# Cubic bonding time for a Ni/Sn/Ni joint

**Student:** A liquid tin layer of thickness $h$ lies between two nickel walls, and $\mathrm{Ni_3Sn_4}$ grows on both. The compound separates the reactants, so growth is diffusion through a layer of thickness $x$. That gives $x^2\propto t$ and a bonding time proportional to $h^2$. Why should there be a cube?

**Lecturer:** Your square law needs a transport coefficient that stays constant while the layer grows. Here it falls. These are the premises:

1. Each wall carries a flat compound layer of thickness $x(t)$, and the two layers are equal at all times.
2. Nickel is the mobile species. It crosses the compound along grain boundaries of width $\delta$ and diffusivity $D_b$, and none crosses the grain interiors.
3. The grains are columns of width $d$, the same over the whole depth of the layer at any one time.
4. The nickel concentrations in the boundary at its two ends are fixed by local equilibrium: $C_N$ at the nickel wall and $C_L<C_N$ at the liquid.
5. The concentration profile in the boundary is the steady one for the current thickness.
6. Nickel that reaches the liquid side spreads over the grain tops and reacts there at once.
7. The grains coarsen in proportion to the thickness, $d=cx$, with $c$ a constant without unit.
8. Temperature is constant, the nickel walls do not run out, and nickel dissolved in the liquid or stored in the boundaries is left out of the mass balance.

The bonding time $t_b$ is the time at which the liquid is used up.

## How much boundary there is

**Student:** Grains have various shapes. How can one width $d$ fix the area available for transport?

**Lecturer:** Take the columns as equal regular polygons that tile the plane, and let $d$ be the distance from one side to the opposite one. Squares and hexagons both qualify. With perimeter $P$, the polygon splits into triangles of height $d/2$, so its area is $Pd/4$. Each boundary is shared by two grains, so one grain owns a strip of width $\delta/2$ along its perimeter, of area $P\delta/2$ to first order in $\delta/d$. The area fraction of boundary is therefore

$$f=\frac{P\delta/2}{Pd/4}=\frac{2\delta}{d}.$$

The perimeter cancels, so squares and hexagons give the same fraction.

**Student:** You dropped the corners, where strips overlap.

**Lecturer:** Keep them. The grain interior is the same polygon shrunk by the factor $(d-\delta)/d$, so

$$f=1-\left(1-\frac{\delta}{d}\right)^2=\frac{2\delta}{d}\left(1-\frac{\delta}{2d}\right).$$

The relative correction is $\delta/(2d)$, and it shrinks as the grains widen. I use the first-order form from here on and evaluate the correction at the end.

## From flux to growth rate

**Lecturer:** Let $z$ run from the nickel wall at $z=0$ to the liquid at $z=x$. A steady profile obeys $\partial^2C/\partial z^2=0$, so it is a straight line:

$$C(z)=C_N-(C_N-C_L)\frac{z}{x}.$$

Fick's first law gives the flux inside a boundary,

$$J_b=-D_b\frac{\partial C}{\partial z}=\frac{D_b\,\Delta C}{x},\qquad \Delta C=C_N-C_L.$$

Averaged over the whole cross-section, the flux is $fJ_b$. Let $\Omega$ be the compound volume per nickel atom. Each arriving nickel atom adds the volume $\Omega$, so

$$\frac{dx}{dt}=\Omega fJ_b=\frac{2\delta D_b\,\Omega\,\Delta C}{d\,x}=\frac{A}{d\,x},\qquad A=2\delta D_b\,y,\qquad y=\Omega\,\Delta C.$$

The number $y$ has no unit. The constant $A$ has the unit of volume per time, which makes $A/(dx)$ a velocity.

**Student:** The layer is growing while you use a steady profile. Isn't that a contradiction?

**Lecturer:** It is a premise about two times, and we can compare them. At fixed $x$, a deviation from the straight line vanishes at both ends, so it is a sum of terms $\sin(n\pi z/x)$ with $n=1,2,\dots$ The diffusion equation makes each term decay at the rate $n^2\pi^2D_b/x^2$. The slowest one, $n=1$, has the decay time $x^2/(\pi^2D_b)$. The layer changes its thickness over the time $x/(dx/dt)$. Their ratio is

$$\varepsilon=\frac{x}{\pi^2D_b}\frac{dx}{dt}=\frac{A}{\pi^2D_b\,d}=\frac{2\delta y}{\pi^2d}.$$

The steady profile belongs to the case $\varepsilon\ll1$. Since $\varepsilon$ varies as $1/d$, its largest value in a bonding run occurs at the start.

## The cube appears

**Student:** If I hold $d$ constant, $dx/dt=A/(dx)$ gives back my square law.

**Lecturer:** Yes: $x\,dx=(A/d)\,dt$ integrates to $x^2=2At/d$ when $x(0)=0$. With premise 7, though, $d$ is replaced by $cx$:

$$\frac{dx}{dt}=\frac{A}{c\,x^2}.$$

One factor $1/x$ comes from the longer path, the other from the smaller number of boundaries. Separate the variables and integrate from thickness $x_0$ at $t=0$:

$$\int_{x_0}^{x}x'^2\,dx'=\frac{A}{c}\int_0^t dt'
\quad\Longrightarrow\quad
x^3=x_0^3+\frac{3At}{c}.$$

For $x_0=0$ this becomes

$$x^3=\frac{3At}{c}.$$

**Student:** At $x=0$ your growth rate is infinite, and the grains have no width. I don't accept that starting point.

**Lecturer:** The model cannot describe that instant, since $f=2\delta/d$ would exceed one for $d<2\delta$. So start the clock at a thickness $x_0$ with $cx_0\gg\delta$. The time to reach a final thickness $x_f$ is then

$$t=\frac{1}{3}\,\frac{c\,(x_f^3-x_0^3)}{A}=\frac{1}{3}\,\frac{c\,x_f^3}{A}\left[1-\left(\frac{x_0}{x_f}\right)^3\right].$$

Setting $x_0=0$ lengthens the calculated time by $(1/3)\,cx_0^3/A$, which is the fraction $(x_0/x_f)^3$ of the total. The infinite rate does no harm to the integral, because the time per thickness, $cx^2/A$, goes to zero there.

## How much compound uses up the liquid

**Student:** Then put $x_f=h$ and we are done.

**Lecturer:** That misses two things. First, a thickness of compound does not use up the same thickness of liquid. Define $\phi$ as the liquid thickness used per compound thickness on one wall. The formula $\mathrm{Ni_3Sn_4}$ holds $4/3$ tin atoms per nickel atom. With $v_L$ the liquid volume per tin atom, a compound volume $\Omega$ takes up the liquid volume $4v_L/3$. The cross-section is the same for both, so

$$\phi=\frac{4}{3}\,\frac{v_L}{\Omega}.$$

Second, two layers share the liquid. When each has thickness $x$, the remaining liquid thickness is

$$\ell=h-2\phi x.$$

The liquid is gone at $\ell=0$, which gives

$$x_f=\frac{h}{2\phi}.$$

**Student:** If $\phi$ is less than one, the two layers together are thicker than the liquid was. Where does the extra volume come from?

**Lecturer:** The total is $2x_f=h/\phi$, which does exceed $h$ for $\phi<1$. The compound contains nickel as well as tin, and that nickel comes from the walls, which recede. The tin balance closes: the two layers hold $2x_f/\Omega$ nickel atoms per area and $4/3$ times as many tin atoms. That product equals $h/v_L$, the number of tin atoms per area in the original liquid.

Insert $x_f$ into the growth law with $x_0=0$:

$$\boxed{\,t_b=\frac{1}{3}\,\frac{c}{A}\left(\frac{h}{2\phi}\right)^3\,}$$

The bonding time grows as the cube of the liquid thickness. Doubling $h$ multiplies it by 8.

**Student:** And if one wall were inert?

**Lecturer:** Then a single layer would have to use all the liquid, so $x_f=h/\phi$. That is twice the thickness and, by the cube, 8 times the bonding time. The second reacting wall saves much more than half the time.

## Testing the premises on the grains

**Student:** Suppose I measure the grain width at the end, $d_f=cx_f$, and use it in the square law. Shouldn't I get the same time?

**Lecturer:** You would get

$$t_{\text{fixed}}=\frac{d_f\,x_f^2}{2A}=\frac{c\,x_f^3}{2A}=\frac{3}{2}\,t_b.$$

The estimate is too long, because it gives the young layer the wide grains of the old one. In the coarsening layer the early grains are narrower and offer more boundary.

**Student:** Now I attack the premise that the columns have uniform width. Why should grains near the nickel wall coarsen too? Let them keep the width they had when they formed, so that $d(z)=cz$ at depth $z$.

**Lecturer:** Then the area fraction depends on depth, $f(z)=2\delta/(cz)$, while the steady averaged flux $\bar J$ is the same at each depth. I keep the first-order fraction down to $z=0$. From $\bar J=-f(z)D_b\,dC/dz$ we get

$$\Delta C=\frac{\bar J}{2\delta D_b}\int_0^x cz\,dz=\frac{\bar J\,c\,x^2}{4\delta D_b},$$

and therefore

$$\frac{dx}{dt}=\Omega\bar J=\frac{4\delta D_b\,y}{c\,x^2}=\frac{2A}{c\,x^2}.$$

The cube survives, but the time is halved. Your columns are narrower near the nickel wall, so they leave more boundary open there. The factor $1/3$ in the boxed result thus belongs to columns of uniform width.

**Student:** After half the bonding time, is half the liquid gone?

**Lecturer:** More than half. From $x=x_f(t/t_b)^{1/3}$ the remaining liquid is

$$\frac{\ell}{h}=1-\left(\frac{t}{t_b}\right)^{1/3}.$$

Half the liquid is used at $t=t_b/8$. At $t=t_b/2$ the remaining fraction is 0.206.

The time $t/t_b$ needed to use a given fraction of the liquid is plotted for the three grain models, with the same $A$, $c$ and $x_f$, with $x_0=0$, and with $t_b$ taken from the boxed formula. The two coarsening curves start flatter than the fixed-width one, because narrow early grains let the young layer grow fast. When all the liquid is used, the curves end at 3/2 for the fixed width, 1 for uniform columns and 1/2 for columns that keep their original width at each depth.

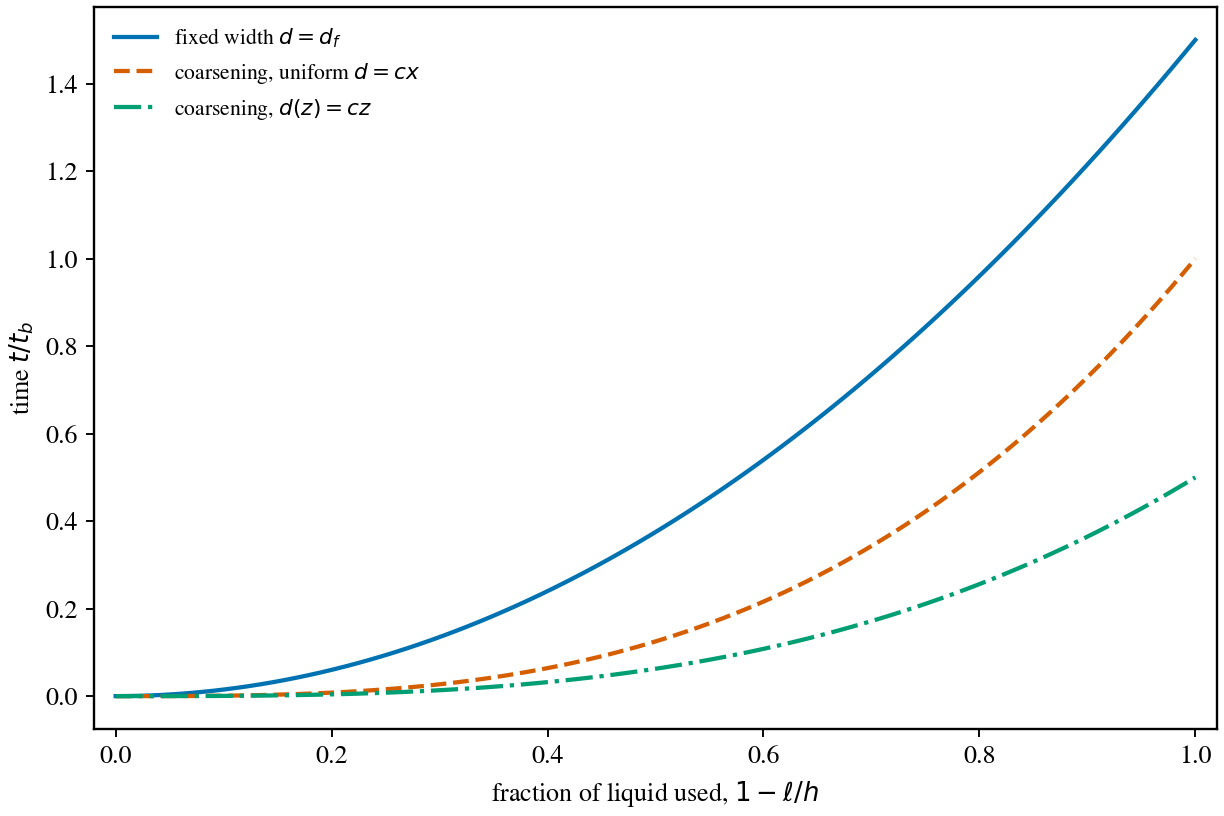

## A bond at constant temperature

**Student:** Give me one case with numbers.

**Lecturer:** Take a Ni/Sn/Ni bond held at 280 °C with a liquid layer of $h=$ 10 µm. The transport and volume parameters are assumed for a model bond at this temperature:

| Assumed parameter | Value |
|---|---|
| compound volume per nickel atom, $\Omega$ | 0.042 nm³ |
| liquid volume per tin atom, $v_L$ | 0.028 nm³ |
| boundary width, $\delta$ | 0.5 nm |
| boundary diffusivity, $D_b$ | 10⁻⁶ cm²/s |
| scaled concentration drop, $y$ | 0.05 |
| grain width per layer thickness, $c$ | 0.5 |
| thickness at which the model starts, $x_0$ | 0.1 µm |

The volumes give $\phi=(4/3)\,v_L/\Omega=$ 0.889. Each layer must therefore reach $x_f=h/(2\phi)=$ 5.62 µm, and its grains end with a width of 2.81 µm. The transport constant is $A=2\delta D_by=$ 0.00500 µm³/s. The boxed formula then yields

$t_b=$ 5930 s.

**Student:** And the three approximations you promised to check?

**Lecturer:** At the starting thickness the grains are 50 nm wide. There the corner correction $\delta/(2d)$ is 0.0050, and the ratio of times $\varepsilon$ is 1.0 × 10⁻⁴. Both fall as the grains widen. Setting $x_0=0$ adds the fraction 5.6 × 10⁻⁶ to the time. All three are below one hundredth, so the model bond meets the conditions used in its derivation. The bonding time is a result for the assumed parameters, and it scales as $c/(\delta D_b y)$ if they are changed at fixed $h$ and $\phi$.